# Direct exchange and ring rotation: unit correlation and no marker shift

**Student:** Suppose atoms diffuse without vacancies, by swapping places or rotating in rings. You claim that the correlation factor is 1 and that markers stay put. A swap can be undone by the next swap, so I doubt the first claim. Zinc and copper are different atoms, so I doubt the second.

**Lecturer:** The two claims rest on different premises, so let us list them.

1. *Closure.* Every site of the crystal is occupied. In one event, $n\ge 2$ atoms on a closed loop of nearest-neighbour sites each advance to the next site of the loop. The case $n=2$ is direct exchange.
2. *Symmetry.* The sites form a cubic Bravais lattice: simple, body-centred or face-centred cubic. Loops related by a crystal symmetry rotate at equal rates, and so do the two senses of rotation of one loop.
3. *No memory.* Each rotation occurs as a Poisson process with a constant rate that does not depend on which atoms occupy the loop.

Let $\Gamma$ be the total rate at which one given atom takes part in events, and $\ell$ the nearest-neighbour distance. The correlation factor needs all three premises. The marker result will need closure, plus a premise about volume.

## The tagged atom

**Student:** Start with the correlation factor. What is it, precisely?

**Lecturer:** Tag one atom and call its successive displacements $\mathbf r_1,\mathbf r_2,\dots$, each of length $\ell$. After $N$ steps its displacement is $\mathbf R_N=\sum_i\mathbf r_i$, and

$$\langle R_N^2\rangle = N\ell^2+2\sum_{i<j}\langle \mathbf r_i\cdot\mathbf r_j\rangle ,\qquad f=\lim_{N\to\infty}\frac{\langle R_N^2\rangle}{N\ell^2}.$$

So $f$ differs from 1 if the cross terms leave a contribution proportional to $N$.

**Student:** And they should. After an exchange, my former partner sits directly behind me. If we swap again, I am back where I started. That is a negative cross term.

**Lecturer:** That reversal does contribute a negative term. Now count the other possibilities. Let $\mathbf a_1,\dots,\mathbf a_z$ be the vectors from a site to its $z$ nearest neighbours. The symmetry operations of the cubic lattice carry any one of them into any other. By premise 2, the tagged atom therefore steps along each $\mathbf a_k$ with the same probability, $1/z$. By premise 3, these probabilities are the same whatever happened before. Given the last step, the mean of the next one is

$$\langle\mathbf r_{i+1}\mid\mathbf r_i\rangle=\frac1z\sum_{k=1}^{z}\mathbf a_k=0,$$

because the neighbour vectors come in opposite pairs. The step back has probability $1/z$, but so has the step onward, and the two contributions cancel. The remaining directions cancel in pairs as well.

**Student:** That covers neighbouring steps. What about steps 1 and 7?

**Lecturer:** The same argument applies to any pair $i<j$. Step $j$ has zero mean given the whole earlier history, so $\langle\mathbf r_i\cdot\mathbf r_j\rangle=0$. Hence

$$\langle R_N^2\rangle=N\ell^2\quad\text{for every }N\ge1,\qquad f=1.$$

**Student:** You have counted steps. A diffusion coefficient needs time.

**Lecturer:** The number of steps in time $t$ is a Poisson variable with mean $\Gamma t$, and it is independent of the step directions. Averaging over it gives $\langle R^2(t)\rangle=\Gamma t\,\ell^2$. With the convention $\langle R^2\rangle=6D^*t$ in three dimensions,

$$D^*=\frac{\Gamma\ell^2}{6}.$$

The same value holds along every axis, since cubic symmetry gives $\frac1z\sum_k a_{k\alpha}a_{k\beta}=\frac{\ell^2}{3}\delta_{\alpha\beta}$.

**Student:** Where did the ring size go? Surely a ring of four moves more atoms than a pair.

**Lecturer:** It is contained in $\Gamma$, which counts events per atom. If the crystal has $N_s$ sites, the total rate of events is $N_s\Gamma/n$, because each event is counted once by each of its $n$ members. If you prefer the event rate per site, $\nu=\Gamma/n$, then $D^*=n\nu\ell^2/6$.

## All atoms together

**Student:** Now the markers. You have just said that the atoms perform independent random walks. Then a net number of atoms could cross a marker plane by chance, or in response to a gradient.

**Lecturer:** I said that the steps of *one* atom are independent of one another. Different atoms in the same event are tied together. Let the loop have sites $\mathbf s_1,\dots,\mathbf s_n$, with $\mathbf s_{n+1}=\mathbf s_1$. The atom at $\mathbf s_j$ moves by $\mathbf d_j=\mathbf s_{j+1}-\mathbf s_j$. The sum telescopes:

$$\sum_{j=1}^{n}\mathbf d_j=\mathbf s_{n+1}-\mathbf s_1=0 .$$

Squaring this gives

$$\sum_{j\ne m}\mathbf d_j\cdot\mathbf d_m=-n\ell^2 .$$

The cross terms between different atoms cancel the $n$ squared steps completely. The tagged atom has $f=1$ and the crowd has zero total displacement, without contradiction.

**Student:** For identical atoms, fine. In a binary, let A be zinc and B copper. What if zinc is more mobile?

**Lecturer:** Then drop premise 3 for the moment and let the rates depend on the occupants. Define $\mathbf M_A$ as the summed displacement of all A atoms during time $t$, and $\mathbf M_B$ likewise. Closure holds in every event, whatever its rate, so

$$\mathbf M_A+\mathbf M_B=0 .$$

Next we need the transport coefficients. Let $\mathbf J_i$ be the number flux of species $i$ relative to the lattice, and let $\mathbf F_i=-\nabla\mu_i$ be the force per atom at uniform temperature. For small forces,

$$\mathbf J_A=L_{AA}\mathbf F_A+L_{AB}\mathbf F_B,\qquad \mathbf J_B=L_{BA}\mathbf F_A+L_{BB}\mathbf F_B .$$

Linear-response theory expresses the coefficients through equilibrium fluctuations in a periodic cell of volume $V$:

$$L_{ij}=\lim_{t\to\infty}\frac{\langle\mathbf M_i\cdot\mathbf M_j\rangle}{6Vk_BT\,t}.$$

Its conditions are detailed balance and cubic symmetry of the averages. Displacements are followed without folding atoms back into the cell, and the loops close locally instead of winding around the cell.

**Student:** So I insert $\mathbf M_B=-\mathbf M_A$.

**Lecturer:** Yes. Then $\langle\mathbf M_B\cdot\mathbf M_B\rangle=\langle\mathbf M_A\cdot\mathbf M_A\rangle$ and $\langle\mathbf M_A\cdot\mathbf M_B\rangle=-\langle\mathbf M_A\cdot\mathbf M_A\rangle$, so

$$L_{AA}=L_{BB}=-L_{AB}=-L_{BA}\equiv L .$$

The flux equations collapse to

$$\mathbf J_A=L(\mathbf F_A-\mathbf F_B)=-\mathbf J_B .$$

Equal forces on both species drive no flux at all.

**Student:** Then what has become of the greater mobility of zinc?

**Lecturer:** It can change $L$. It cannot make $\mathbf J_A+\mathbf J_B$ differ from zero, because a zinc atom that moves in a ring has its displacement compensated by the other members.

**Student:** And does $f=1$ survive occupant-dependent rates?

**Lecturer:** Our proof does not. The tagged atom's last partner is behind it, and the rate of stepping back may now depend on that partner's species. The next step then need not have zero mean given the last one. The relation among the $L_{ij}$ survives because it used closure instead.

## A value for L

**Student:** Can you compute $L$ at all, or is it just a letter?

**Lecturer:** Restore premise 3 and it can be computed. A rotation and its reverse now have equal rates, so at equilibrium all arrangements of the atoms are equally probable. In a large crystal, the occupants of a loop are then independent: each is A with probability $c_A$ and B with probability $c_B=1-c_A$.

Take one event. Let $\varepsilon_j=1$ if the atom at $\mathbf s_j$ is A, and $0$ otherwise. The event changes $\mathbf M_A$ by $\sum_j\varepsilon_j\mathbf d_j$. Since $\langle\varepsilon_j\varepsilon_m\rangle=c_A^2+c_Ac_B\delta_{jm}$,

$$\Big\langle\Big|\sum_j\varepsilon_j\mathbf d_j\Big|^2\Big\rangle=c_A^2\Big|\sum_j\mathbf d_j\Big|^2+c_Ac_B\sum_j d_j^2=n\,c_Ac_B\,\ell^2 .$$

**Student:** You still have to add up events at different times. Could successive changes of $\mathbf M_A$ be correlated?

**Lecturer:** Fix any arrangement of the atoms. Each A atom has mean velocity $\Gamma\frac1z\sum_k\mathbf a_k=0$, so the mean rate of change of $\mathbf M_A$ is zero too. Later changes therefore have zero mean given the past, and the cross terms between times vanish. With $N_s\Gamma/n$ events per unit time,

$$\langle M_A^2\rangle=\frac{N_s\Gamma}{n}\,t\;n\,c_Ac_B\ell^2=N_s\Gamma t\,c_Ac_B\ell^2 .$$

The ring size cancels. With $\rho=N_s/V$ atoms per volume,

$$L=\frac{\rho\,c_Ac_B\,D^*}{k_BT}.$$

**Student:** How does that become Fick's law?

**Lecturer:** Equally probable arrangements mean ideal mixing, $\mu_i=\mu_i^0+k_BT\ln c_i$. Since $\nabla c_B=-\nabla c_A$,

$$\mathbf F_A-\mathbf F_B=-k_BT\left(\frac1{c_A}+\frac1{c_B}\right)\nabla c_A=-\frac{k_BT}{c_Ac_B}\nabla c_A ,$$

and therefore

$$\mathbf J_A=-\rho D^*\nabla c_A,\qquad \mathbf J_B=+\rho D^*\nabla c_A .$$

Under premises 1 to 3, the binary mixes with the tracer coefficient $D^*=\Gamma\ell^2/6$.

## The marker velocity

**Student:** The fluxes are relative to the lattice. A marker is observed from outside.

**Lecturer:** Take a one-dimensional couple with one outer face at rest, and let $v$ be the velocity of the lattice planes at the markers. The markers are embedded in these planes and move with them. Add the volume premise: every atom occupies the same volume $\Omega$, so $\rho=1/\Omega$ is constant.

Seen from outside, the flux of species $i$ is $J_i+\rho c_i v$. The total density does not change in time, so the total flux $J_A+J_B+\rho v$ is the same at every position. It is zero at the resting face, through which nothing passes. Hence

$$v=-\Omega\,(J_A+J_B)=0 .$$

This is the Kirkendall velocity, and it vanishes for direct exchange and for every ring size.

**Student:** I can still escape. Let zinc take up more room than copper. The brass side loses large atoms and gains small ones, so it shrinks, and the marker moves.

**Lecturer:** It does, so a test must allow for it. What closure fixes is the *number* of atoms between the marker plane and an outer face. Let the volume per atom be $\Omega(1+\delta c)$, where $c$ is the zinc fraction and $\Omega$ now belongs to copper. Keep the area per site parallel to the joint uniform and fixed, so that the volume difference appears in the thickness.

Measure position $x$ by counting lattice planes and multiplying by the copper plane spacing. Put the markers at $x=0$, with brass of zinc fraction $c_0$ at $x<0$ and copper at $x>0$. In this coordinate we keep premises 1 to 3 and ideal mixing, with $\ell$ the copper step length. Conservation of zinc then gives

$$\frac{\partial c}{\partial t}=D^*\frac{\partial^2c}{\partial x^2},\qquad c=\frac{c_0}{2}\,\mathrm{erfc}\frac{x}{2\sqrt{D^*t}}$$

for two thick halves. The zinc that has crossed the marker plane, expressed as a thickness of copper containing the same number of atoms, is

$$X=\int_0^\infty c\,dx=c_0\sqrt{\frac{D^*t}{\pi}} .$$

An equal number of copper atoms has crossed the other way. The brass side therefore becomes thinner by

$$s=\delta X ,$$

and the copper side thicker by the same amount. For $\delta=0$ the shift is zero, as before.

## A copper–zinc couple with molybdenum markers

**Student:** Give me numbers, so that I can see a marker reading decide something.

**Lecturer:** Take a model of a wiring-metal stack: a copper film joined to a copper–zinc film, each 1000 nm thick in the coordinate $x$, with molybdenum markers at the joint. The zinc fraction of the alloy film is 0.3, and the anneal lasts 3600 s. The markers are taken as inert and so sparse that diffusion stays one-dimensional. I assume a step length $\ell=$ 0.25 nm, a rate $\Gamma=$ 100 per second for both species, and a volume difference $\delta=$ 0.1. These three are parameters of the model, and the results belong to the model.

The diffusion coefficient is

$$D^*=\frac{\Gamma\ell^2}{6},$$

which is 1.04 × 10⁻¹⁸ m²/s. During the anneal an atom makes on average 3.60 × 10⁵ steps, and its root-mean-square displacement $\ell\sqrt{\Gamma t}$ is 150 nm.

**Student:** Are the films thick enough for your profile?

**Lecturer:** At the outer face, the profile departs from the starting composition by 3.8 × 10⁻³¹ of the initial zinc step, so I use the formula for thick halves. The exchanged amount is $X=$ 10.4 nm.

With equal atomic volumes, closed rotations predict a marker shift of zero, although every atom has been moving. With the assumed volume difference they predict $s=\delta X=$ 1.04 nm towards the outer face of the brass.

**Student:** And if the markers are found 5 nm closer to that face?

**Lecturer:** Take that as the reading. It is larger than the predicted shift. To produce it by closed rotations with the same $X$, the volume difference would have to be $\delta=$ 0.482, instead of the assumed 0.1.

The reading of 5 nm after 3600 s stands well above the shifts that closed rotations predict, both for equal atomic volumes and for $\delta=$ 0.1. The predicted shift is plotted against the anneal time, with $c_0=$ 0.3, $\ell=$ 0.25 nm and $\Gamma=$ 100 per second held fixed. With equal volumes it stays at zero, and with the assumed $\delta$ it grows only as $\sqrt t$, so that even twice the anneal time would not bring it up to the reading.

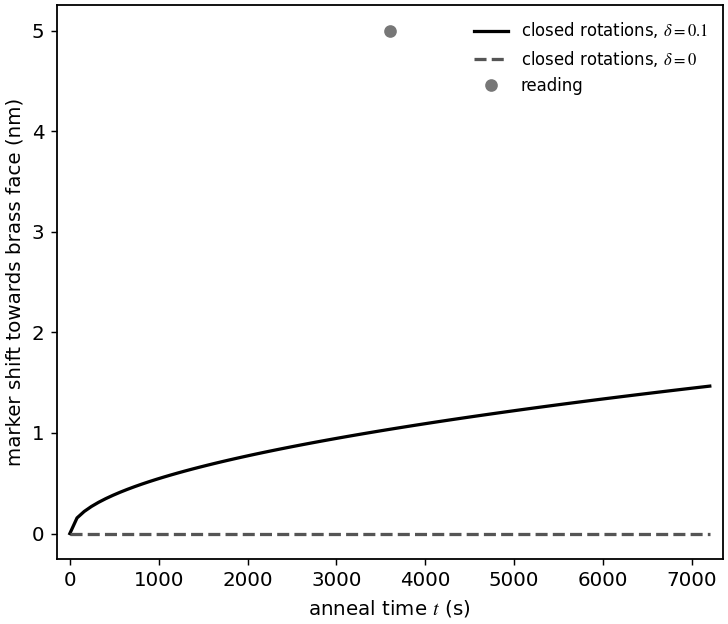

**Student:** So I could blame the volumes.

**Lecturer:** You could, if you gave up the assumed $\delta$. Keep it, together with the fixed area and the zinc loss $X$, and count atoms instead. Let $Y$ be the copper gained by the brass side, expressed as a thickness in the same way as $X$. Its thinning is then $(1+\delta)X-Y$. Setting this equal to the reading gives a net loss of atoms

$$X-Y=s_{\text{read}}-\delta X ,$$

which is equivalent to 3.96 nm of copper. Closed rotations require $X-Y=0$. On these premises, the reading rules out direct exchange and rings as the sole mechanism in the model couple.